ONE-THIRD LAW FOR THE LOAD IN A SELF-SHARPENING WHEEL: THE SHARP-GRIT ASSUMPTION

QUESTION (20 marks)

A fine-grit wheel thins a gallium arsenide wafer. Model its active grits as follows.

P1. Each grit is a cone of half-angle α with its axis normal to the wafer. Wear removes its height at a constant rate w, the same for all grits, and leaves a circular flat.
P2. Every flat carries the same constant pressure p, so the grit load is F = p × (flat area).
P3. The bond releases a grit when F reaches F_b. A fresh grit replaces it at once and is in contact from that moment.
P4. The wheel is in a steady state: replacements occur at a constant rate.
P5. A fresh grit is perfectly sharp: its flat has zero area.

(a) Show that the mean load per active grit is ⟨F⟩ = F_b/3, and identify where P5 enters. [4]
(b) Drop P5: let a fresh grit have a flat of radius a₀. Find ⟨F⟩ and the first correction. [5]
(c) Evaluate the correction for the data below. Find the a₀ at which it equals 5 percent. [5]
(d) Show that the first correction depends on the height missing from the tip, whatever the tip's shape. Apply this to a spherically rounded tip. [6]

Data: pull-out load F_b = 2 mN. Assumed model parameters: flat pressure p = 2 GPa, fresh flat radius a₀ = 50 nm and, for part (d), tip radius ρ = 50 nm and half-angle α = 60°. The numerical results belong to this model wheel.

SOLUTION

(a) Where sharpness enters

At age t a sharp grit has lost the height wt, so its flat has radius a = wt tan α. Its load is

F(t) = πp (w tan α)² t².

Pull-out occurs at the flat radius a_b, where

πp a_b² = F_b, so a_b = √(F_b/(πp)).

The life of a grit is therefore τ = a_b/(w tan α). [1]

No grit leaves before age τ, and replacements arrive at a constant rate. The ages are therefore uniformly distributed between 0 and τ, with density 1/τ. [1]

⟨F⟩ = (1/τ) ∫₀^τ F(t) dt = πp (w tan α)² τ²/3 = F_b/3. [1]

P5 enters twice. It sets F(0) = 0, and it makes the life equal to the full time needed to grow a flat from radius zero to a_b. [1]

(b) Fresh grits with a small flat

The flat radius now starts at a₀ < a_b:

a(t) = a₀ + wt tan α, with life τ′ = (a_b − a₀)/(w tan α). [1]

Radius grows linearly with age, so a uniform distribution of ages is a uniform distribution of radii between a₀ and a_b:

⟨F⟩ = [πp/(a_b − a₀)] ∫ a² da, taken from a₀ to a_b
= πp (a_b³ − a₀³)/[3(a_b − a₀)]
= (πp/3)(a_b² + a_b a₀ + a₀²). [2]

With r = a₀/a_b this becomes

⟨F⟩ = (F_b/3)(1 + r + r²).

The first relative correction is +r. [1]

Let F₀ = πp a₀² be the load on a fresh grit. Then r = √(F₀/F_b), so the correction grows as the square root of the initial load. The rate w has cancelled again. If wheel speed and wear coefficient act through w alone, the mean load remains independent of both. The pressure no longer cancels, because

r = a₀ √(πp/F_b).

At fixed a₀ and p, a pull-out load four times smaller doubles r. [1]

(c) Size of the correction

Flat radius at pull-out: a_b = 564 nm. [1]

Load on a fresh grit: F₀ = 15.7 μN, which is 0.785 percent of F_b.

First correction: r = 8.86 percent.
Full correction: r + r² = 9.65 percent. [1]

Mean load with sharp grits: F_b/3 = 0.667 mN.
Mean load with blunt grits: ⟨F⟩ = 0.731 mN. [1]

The initial load is a smaller fraction of F_b than the fraction by which it raises the mean. The reason is that the radii are uniformly distributed between a₀ and a_b instead of between 0 and a_b: the most lightly loaded part of the distribution is missing.

For a prescribed full correction ε, solve r² + r − ε = 0 and take the positive root:

r = [√(1 + 4ε) − 1]/2.

For ε = 5 percent this gives a₀ = r a_b = 26.9 nm. [2]

Marking note: an answer that adds F₀/3 to F_b/3 has omitted the cross term a_b a₀. It loses the first-order correction.

(d) Any tip shape

Measure depth z from the apex of the complete cone. Let the top of a fresh grit lie at z = δ, and let pull-out occur at z = H = a_b/tan α. Assume that the tip joins the cone before this depth and that the load first reaches F_b there.

Since z grows at the constant rate w, it is uniformly distributed between δ and H. With A(z) the flat area,

⟨F⟩ = [p/(H − δ)] ∫ A(z) dz = pV/(H − δ),

where the integral runs from δ to H and V is the grit volume worn away during one life. [2]

For a complete cone, V = πa_b²H/3 and δ = 0. The factor 1/3 is thus the ratio of a cone's volume to that of the cylinder with the same base and height.

Let d = δ/H be the missing fraction of the height and m the missing fraction of the cone's volume. Then

⟨F⟩ = (F_b/3)(1 − m)/(1 − d).

Shrink the missing tip by a factor λ without changing its shape. Then d scales as λ and m as λ³. The first correction is therefore +d, whatever the shape. For the flat tip of part (b), d = r and m = r³, which returns 1 + r + r². [1]

For a sphere of radius ρ tangent to the cone, the centre lies at z = ρ/sin α, so

δ = ρ(1/sin α − 1),
d = (ρ/a_b)(1 − sin α)/cos α. [1]

The sphere meets the cone at z = ρ cos²α/sin α. Subtracting the spherical cap from the cone above this depth leaves the missing volume πρ³(1 − sin α)²/(3 sin α). Dividing by πa_b²H/3 gives

m = (ρ/a_b)³ (1 − sin α)²/cos α. [1]

For the data, the first correction is d = 2.37 percent and the full correction is 2.43 percent. This is smaller than the result in part (c), although the rounding radius ρ equals the flat radius a₀: the rounded tip lacks less height. [1]

A flat tip raises the mean load more than a rounded tip of the same radius (a₀ = ρ) throughout the plotted range, with F_b = 2 mN, p = 2 GPa and α = 60° held fixed. For the flat tip, the first correction r falls increasingly below the full correction r + r² as the radius grows.

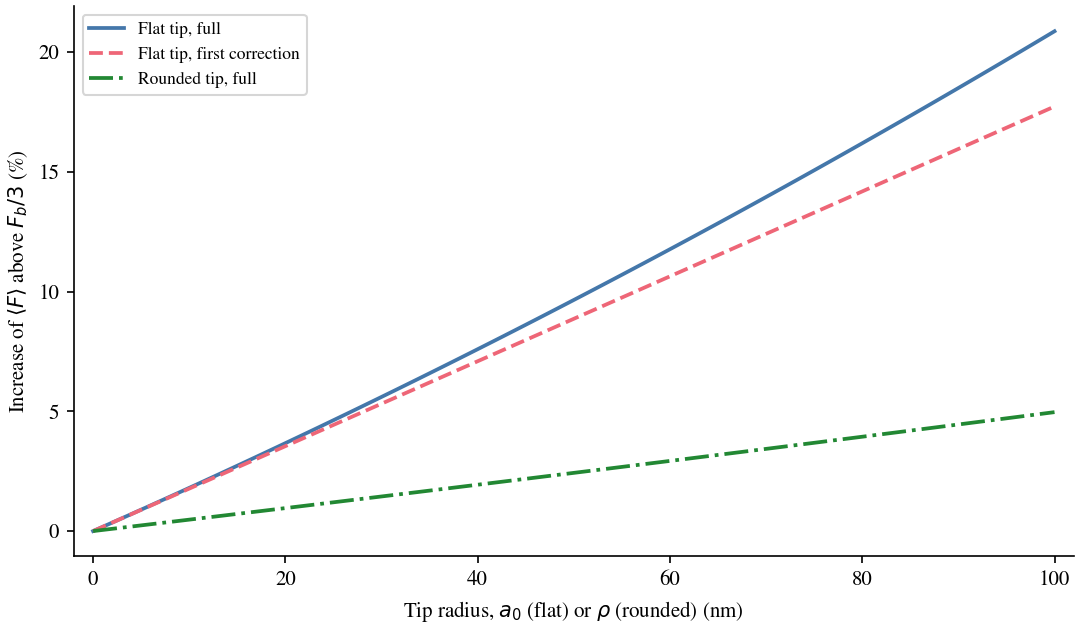

Final answer: with flat-tipped fresh grits, ⟨F⟩ = (F_b/3)(1 + r + r²), where r = √(F₀/F_b). In the model wheel the mean load is 9.65 percent above the one-third law.